Random telegraph noise: current step from one trapped electron

Problem

A gate-all-around silicon nanowire has a circular cross-section, perimeter P = 20 nm and gate length L = 30 nm. Its gate oxide is t = 2 nm thick, and the temperature is T = 300 K. The model uses an assumed relative oxide permittivity κ = 4 and an assumed slope factor m = 1.1. In weak inversion the wire carries I₀ = 1 nA while an interface trap is empty. The trap then captures one electron at fixed terminal voltages.

Find (a) the threshold shift, (b) the relative current step A = (I₀ − I₁)/I₀ and the new current I₁, and (c) the gate length at which A = 10 %.

Conventions and premises

q > 0 is the elementary charge. The potential ψ of the wire is measured from the source, and V is the gate voltage minus the flat-band voltage. The body is undoped, and mobile charge is neglected in the electrostatics. The trapped charge is spread evenly over the interface, and end fields are neglected. Fast interface states hold the charge −Cᵢ(ψ − ψ₀), where ψ₀ is constant and Cᵢ is a constant times the interface area PL. Capture changes the number of carriers but not their mobility.

Solution

1. Gate capacitance. The wire radius is r = P/(2π) = 3.18 nm. By Gauss's law, a total interface charge Q gives the radial oxide field Q/(2πκε₀Lρ) at radius ρ. Integrating from r to r + t gives ψ − V = Q/C, with

C = 2πκε₀L / ln(1 + t/r) = 1.37 × 10⁻¹⁷ F.

Per unit interface area this is Cox = C/(PL) = κε₀/[r ln(1 + t/r)].

2. Threshold shift. With n = 0 or 1 trapped electrons, Q = −Cᵢ(ψ − ψ₀) − nq. Hence

C(V − ψ) = Cᵢ(ψ − ψ₀) + nq.

Setting m = 1 + Cᵢ/C and solving for ψ,

ψ = [V + (m − 1)ψ₀ − nq/C]/m.

Capture therefore acts like a drop of q/C in gate voltage. Restoring the same ψ, and so the same current, requires the threshold shift

ΔVT = q/C = q/(Cox P L) = 11.7 mV.

3. Current step. For Boltzmann carriers at fixed drain voltage, I = B exp(qψ/kT), with B the same in both trap states. Since dψ/dV = 1/m, the transconductance gm = dI/dV obeys

gm/I = q/(mkT) = 35.2 V⁻¹.

At fixed V, capture lowers ψ by q/(mC). The current ratio is I₁/I₀ = exp(−x), where

x = (gm/I) ΔVT = q²/(mkT Cox P L) = 0.411.

The units cancel: V⁻¹ × V = 1. The relative step is

A = 1 − exp(−x) = 33.7 %,

and the current falls to I₁ = I₀ exp(−x) = 0.663 nA.

For x → 0 the step tends to A = x, the linear formula (gm/I) ΔVT. Here that formula would give 41.1 %, which is too large by a factor of 1.22. This wire needs the exponential form.

4. Gate length for the target step. Because C and Cᵢ are both proportional to L, m = 1 + Cᵢ/C is independent of L, and so is the product xL. Setting 1 − exp(−x′) = 10 % gives x′ = −ln(1 − A′), with A′ the target step, and

L′ = L x/x′ = 117 nm.

The exponential step A = 1 − exp(−x) is compared with the linear formula A = x as the gate length L varies, with P = 20 nm, t = 2 nm, T = 300 K, κ = 4 and m = 1.1 held fixed. The linear formula always lies above the exponential form, far above it in short wires and close to it in long ones. The exponential curve falls to the target of 10 % at L′ = 117 nm.

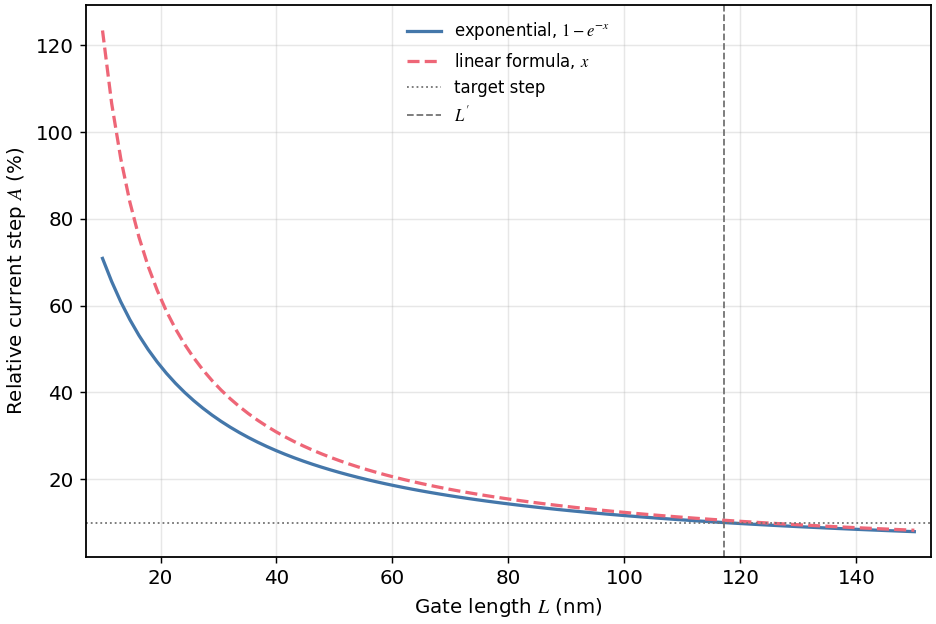

Answers for the model wire

(a) ΔVT = 11.7 mV
(b) A = 33.7 %, I₁ = 0.663 nA
(c) L′ = 117 nm